# Stress in a blocked metal line: build-up, threshold and switch-off

**Student:** A current pushes atoms along a metal line whose two ends let no atoms through. When does the tension reach the value that opens a void, and what happens after the current stops?

**Lecturer:** Both questions lead to one diffusion problem. Here are the premises.

- The line runs from $x=0$, the cathode end where electrons enter, to $x=L$, the anode end. Its cross-section, temperature $T$ and resistivity $\rho$ are uniform. The temperature stays the same when the current is changed.
- The stress $\sigma(x,t)$ is hydrostatic, uniform over the cross-section, and positive in tension.
- The current density has magnitude $j$. The net electromigration force on an atom points along $+x$ and equals $Ze\rho j$, with $Z>0$ the magnitude of the effective charge number and $e>0$.
- The surroundings are rigid, so each segment of the line keeps its volume.
- The atomic diffusivity $D$ and the stress-free atomic volume $\Omega$ are constants. Density changes are kept to first order.
- The stress starts at a uniform value $\sigma_0$, and no void is present.

## From atoms to stress

**Student:** Why should stress push back on the atoms?

**Lecturer:** Adding an atom to a region under tension $\sigma$ lets the tension do work $\Omega\sigma$. The chemical potential is therefore $\mu=\mu_0-\Omega\sigma$, and its gradient gives a force $-\partial\mu/\partial x=\Omega\,\partial\sigma/\partial x$. The Einstein relation turns force into drift velocity with the factor $D/(k_BT)$. With atomic density $1/\Omega$ in the prefactor, the flux along $+x$ is

$$J=\frac{D}{\Omega k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+Ze\rho j\right)=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad G=\frac{Ze\rho j}{\Omega}.$$

A stress that falls toward the anode with slope $-G$ stops the flux.

**Student:** And how does a flux change the stress? Which elastic modulus enters?

**Lecturer:** Take a segment of fixed volume $V$ holding $N$ atoms. Their stress-free volume is $N\Omega$, so the dilatation is $\theta=(V-N\Omega)/(N\Omega)$. The stress is hydrostatic, so $\sigma=B\theta$ with $B$ the bulk modulus. Differentiating at fixed $V$ gives, to first order, $d\sigma=-B\,dN/N$. For the density $C=N/V$ this reads $d\sigma=-B\Omega\,dC$.

Atom conservation is $\partial C/\partial t=-\partial J/\partial x$. Hence

$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}=\kappa\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

**Student:** If $G$ is uniform, its derivative vanishes. Has the current dropped out?

**Lecturer:** It has dropped out of the interior equation, and it returns at the ends. Blocked ends mean $J=0$ there. With $s=\sigma-\sigma_0$ the problem for $t>0$ is

$$\frac{\partial s}{\partial t}=\kappa\frac{\partial^2s}{\partial x^2},\qquad \frac{\partial s}{\partial x}=-G\ \text{ at }x=0,L,\qquad s(x,0)=0.$$

**Student:** The starting profile is flat, yet the end slope is $-G$. Isn't that a contradiction?

**Lecturer:** The slope condition holds for $t>0$ and the flat profile at $t=0$. The stress can be continuous at $t=0$ while its slope at the ends jumps. The solution below does this.

## The steady profile and the transient

**Student:** In a steady state with blocked ends the flux is zero everywhere, so the slope is $-G$ everywhere. What fixes the height of that straight line?

**Lecturer:** Conservation does. Integrating the diffusion equation over the line gives

$$\frac{d}{dt}\int_0^Ls\,dx=\kappa\left[\frac{\partial s}{\partial x}\right]_0^L=\kappa(-G+G)=0.$$

The mean of $s$ starts at zero and stays there. The line of slope $-G$ with zero mean is

$$s_\infty(x)=G\left(\frac L2-x\right).$$

Now let $w=s_\infty-s$ be the part still missing. Since $s_\infty$ is linear and steady, $w$ obeys the same diffusion equation. Its end slopes are $-G+G=0$, and it starts from $w(x,0)=G(L/2-x)$.

**Student:** So $w$ calls for cosines?

**Lecturer:** Yes. The functions $\cos(m\pi x/L)\,e^{-m^2\pi^2\kappa t/L^2}$ satisfy the equation and have zero slope at both ends. The coefficient for $m=0$ is the mean of $w(x,0)$, which is zero. For $m\ge1$ it is

$$a_m=\frac2L\int_0^LG\left(\frac L2-x\right)\cos\frac{m\pi x}{L}\,dx.$$

The constant $L/2$ contributes nothing, because the cosine integrates to zero. Integration by parts gives

$$\int_0^Lx\cos\frac{m\pi x}{L}\,dx=\frac{L^2}{m^2\pi^2}\left[(-1)^m-1\right],$$

and therefore

$$a_m=\frac{2GL}{m^2\pi^2}\left[1-(-1)^m\right].$$

This is $4GL/(m^2\pi^2)$ for odd $m$ and zero for even $m$. Thus

$$s(x,t)=G\left(\frac L2-x\right)-\frac{4GL}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\cos\frac{m\pi x}{L}\,e^{-m^2\pi^2\kappa t/L^2}.$$

**Student:** How do I know that the sum starts correctly, and that no other solution exists?

**Lecturer:** The even reflection of $w(x,0)$ about the ends is a continuous, piecewise linear, periodic function, so its cosine series converges to it. The factor $1/m^2$ makes the convergence uniform for all $t\ge0$, so $s$ is continuous at $t=0$.

For uniqueness, let $d$ be the difference of two solutions. It starts at zero and has zero end slopes. Multiplying its equation by $d$ and integrating by parts gives

$$\frac{d}{dt}\int_0^L\frac{d^2}{2}\,dx=-\kappa\int_0^L\left(\frac{\partial d}{\partial x}\right)^2dx\le0.$$

The integral of $d^2$ starts at zero, cannot grow and cannot be negative, so $d=0$.

At the cathode end every cosine is one:

$$\boxed{\sigma(0,t)-\sigma_0=GL\left[\frac12-\frac4{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2\pi^2\kappa t/L^2}}{m^2}\right]}$$

It is convenient to define

$$\tau=\frac{L^2}{\pi^2\kappa},\qquad U(t)=\frac8{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^2},$$

so that $\sigma(0,t)-\sigma_0=\tfrac12GL\,[1-U(t)]$. Because the sum of $1/m^2$ over odd $m$ is $\pi^2/8$, $U(0)=1$. Each term falls with time, so $U$ decreases steadily from one toward zero and stays positive.

## Where and when a void opens

**Student:** You keep looking at $x=0$. Could the tension be higher somewhere inside?

**Lecturer:** No, and the reflected function shows why. It is a triangle wave on the whole axis, with slopes $+G$ and $-G$. Diffusion on the whole axis replaces the slope at a point by an average over the initial slopes, with positive Gaussian weights of total one. Such an average cannot lie below $-G$, so $\partial w/\partial x\ge-G$. Then

$$\frac{\partial s}{\partial x}=-G-\frac{\partial w}{\partial x}\le0,$$

and the tension is highest at the cathode end.

Add one more premise: a void nucleates when the tension reaches a critical value $\sigma_c>\sigma_0$, the same everywhere along the line. The nucleation time then follows from $\sigma(0,t_\mathrm{nuc})=\sigma_c$.

**Student:** And the end stress approaches $\sigma_0+GL/2$ from below. If $\sigma_c$ is at or above that limit, the time does not exist?

**Lecturer:** Correct. The threshold is $GL/2=\sigma_c-\sigma_0$. Inserting $G$ makes it a condition on the product of current density and length:

$$(jL)_c=\frac{2\Omega(\sigma_c-\sigma_0)}{Ze\rho}.$$

This is the Blech limit for the present premises. Since $GL$ is proportional to $jL$, we have $2(\sigma_c-\sigma_0)/(GL)=(jL)_c/(jL)$. For $jL>(jL)_c$ the nucleation condition becomes

$$U(t_\mathrm{nuc})=\delta,\qquad \delta=1-\frac{(jL)_c}{jL}.$$

Since $U$ falls continuously from one toward zero, there is one solution for each $\delta$ between zero and one.

**Student:** You will now keep the $m=1$ term and drop the rest. What entitles you to that?

**Lecturer:** A bound. Write $q=e^{-t_\mathrm{nuc}/\tau}$. For $m\ge3$ each exponential is at most $q^9$, and the sum of $1/m^2$ over odd $m\ge3$ is $\pi^2/8-1$. Hence

$$\delta=\frac{8}{\pi^2}\,q\,(1+\varepsilon),\qquad 0<\varepsilon\le\left(\frac{\pi^2}8-1\right)q^8.$$

Taking the logarithm gives

$$t_\mathrm{nuc}=\tau\left[\ln\frac{8}{\pi^2\delta}+\ln(1+\varepsilon)\right].$$

The first relation also gives $q<\pi^2\delta/8$, and $\ln(1+\varepsilon)<\varepsilon$. The correction to the first logarithm is therefore positive and smaller than

$$\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\delta}{8}\right)^8.$$

It vanishes as $\delta\to0$, which leaves

$$\boxed{t_\mathrm{nuc}\simeq\frac{L^2}{\pi^2\kappa}\ln\left[\frac{8}{\pi^2\left(1-(jL)_c/(jL)\right)}\right]\qquad\text{as } jL\to(jL)_c\text{ from above}}$$

**Student:** How near is near? Try twice the threshold.

**Lecturer:** There $\delta=1/2$, and the bound puts the error below 0.0049 $\tau$. Far above the threshold the formula loses its meaning: for $\delta>8/\pi^2$, that is for $jL$ above 5.28 times $(jL)_c$, the logarithm is negative while the solution of $U=\delta$ is positive.

How far above the threshold can the logarithmic formula stand in for the full series? The plot shows both results for $t_\mathrm{nuc}/\tau$ against $jL/(jL)_c$; in these units no other parameter enters. The curves coincide as they climb toward the threshold and part at large $jL$, where the formula passes through zero at 5.28 times $(jL)_c$ while the series result stays positive.

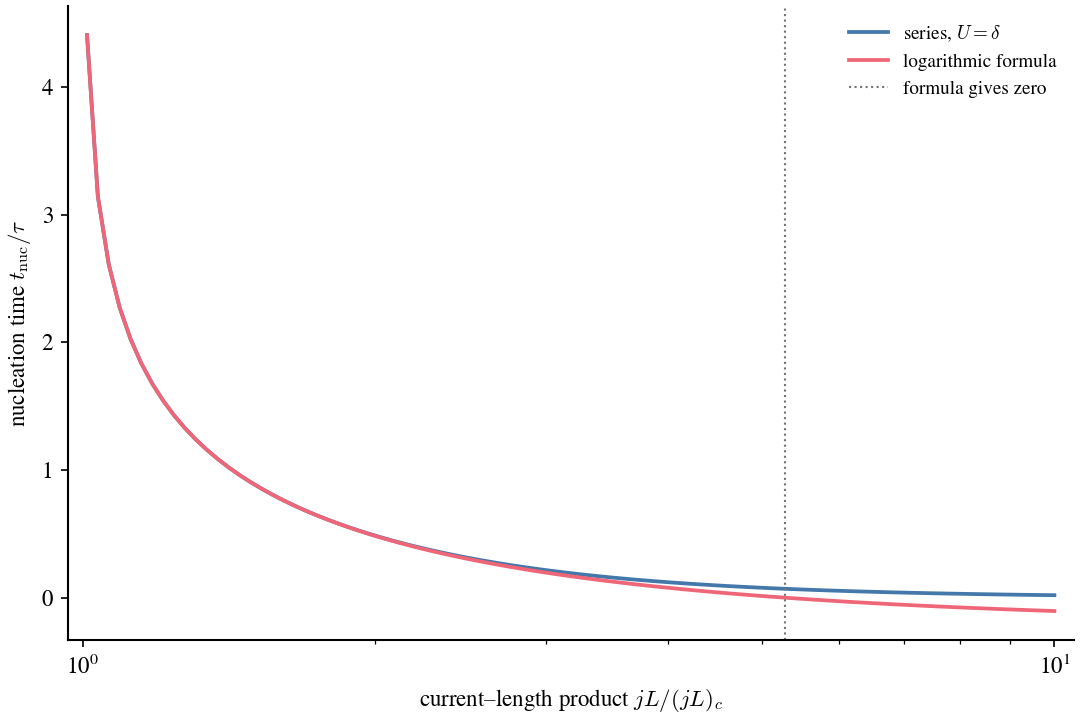

**Student:** A logarithm grows slowly. Does the lifetime really diverge?

**Lecturer:** It does. Each halving of $\delta$ adds $\tau\ln2$ to the logarithmic formula, and $\delta$ can be halved without end. If you approach the threshold by lowering $j$ at fixed $L$, $\tau$ is constant. If you shorten $L$ at fixed $j$, $\tau$ tends to its finite value at $L=(jL)_c/j$. The divergence comes from the logarithm in both cases.

## Switching the current off

**Student:** Now stop the current. The force is gone at once, so why isn't the stress?

**Lecturer:** The stress records where the atoms are, and they have to diffuse back. Let the line have reached its steady profile $s_\infty$ without a void, and count $t'$ from the switch-off. With $G=0$ in the flux, $J=(D/k_BT)\,\partial s/\partial x$. In the interior this starts at $-DG/(k_BT)$, where $G$ now denotes the value before switch-off. The atoms return toward the cathode.

The blocked ends require zero slope, and the initial profile is $G(L/2-x)$. You have already met this problem.

**Student:** It is the problem for $w$!

**Lecturer:** So uniqueness gives its solution without further work:

$$s_\mathrm{off}(x,t')=w(x,t'),\qquad s_\mathrm{off}(0,t')=\frac{GL}{2}\,U(t').$$

The fraction of the stress excess over $\sigma_0$ that remains at the cathode end is $U(t')$, whatever the earlier current was.

**Student:** But a finite run has not quite reached the steady profile.

**Lecturer:** After an on-time $t_1$ the profile is $s_\infty(x)-w(x,t_1)$. By linearity the two parts relax separately. The first becomes $w(x,t')$ and the second becomes $w(x,t_1+t')$, so

$$s_\mathrm{off}(0,t')=\frac{GL}{2}\left[U(t')-U(t_1+t')\right].$$

The second term tends to zero for long $t_1$, which recovers the previous result.

**Student:** Then the relaxation and the lifetime contain the same function. Can one predict the other?

**Lecturer:** Yes, if $L$ and $\kappa$ are the same. Nucleation occurs when $U=\delta$. Thus $t_\mathrm{nuc}$ equals the time in which the stress excess over $\sigma_0$ at the cathode end of a line released from its steady profile falls to the fraction $\delta$ of its initial value. The released line may have carried a current below the threshold, so it need not contain a void.

## An aluminium line after switch-off

**Student:** Put numbers in.

**Lecturer:** Take a model Al line of length 20 µm at 300 K. For a cubic crystal under equal normal strains $u$, each normal stress is $(C_{11}+2C_{12})u$ and the dilatation is $3u$, so $B=(C_{11}+2C_{12})/3$. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. They give $B=$ 75.9 GPa.

The remaining material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| diffusivity $D$ | 10⁻¹⁸ m²/s |
| atomic volume $\Omega$ | 0.017 nm³ |
| effective charge number $Z$ | 4 |
| resistivity $\rho$ | 3 × 10⁻⁸ Ω m |
| initial stress $\sigma_0$ | 50 MPa |
| critical stress $\sigma_c$ | 150 MPa |

These give $\kappa=$ 3.11 × 10⁻¹⁶ m²/s and $\tau=$ 36.2 h. The threshold product is $(jL)_c=$ 1770 A/cm.

First run the line at 5 × 10⁵ A/cm². Its product $jL$ is 1000 A/cm, below the threshold. The steady stress excess at the cathode end is $GL/2=$ 56.5 MPa, less than the 100 MPa needed for a void. Then switch the current off.

**Student:** And which point of the relaxation should I watch?

**Lecturer:** Choose the one that predicts the lifetime of an identical line at 10⁶ A/cm². Its product is 2000 A/cm, above the threshold, so $\delta=$ 0.116. The logarithmic formula gives $t/\tau=$ 1.9460, and solving $U=\delta$ with the series gives 1.9460.

The time is thus 70.4 h. That long after switch-off, the stress excess in the first line has fallen from 56.5 MPa to 6.55 MPa. In the second line, with its current on from the start, the same interval brings the cathode end to $\sigma_c$ and a void nucleates.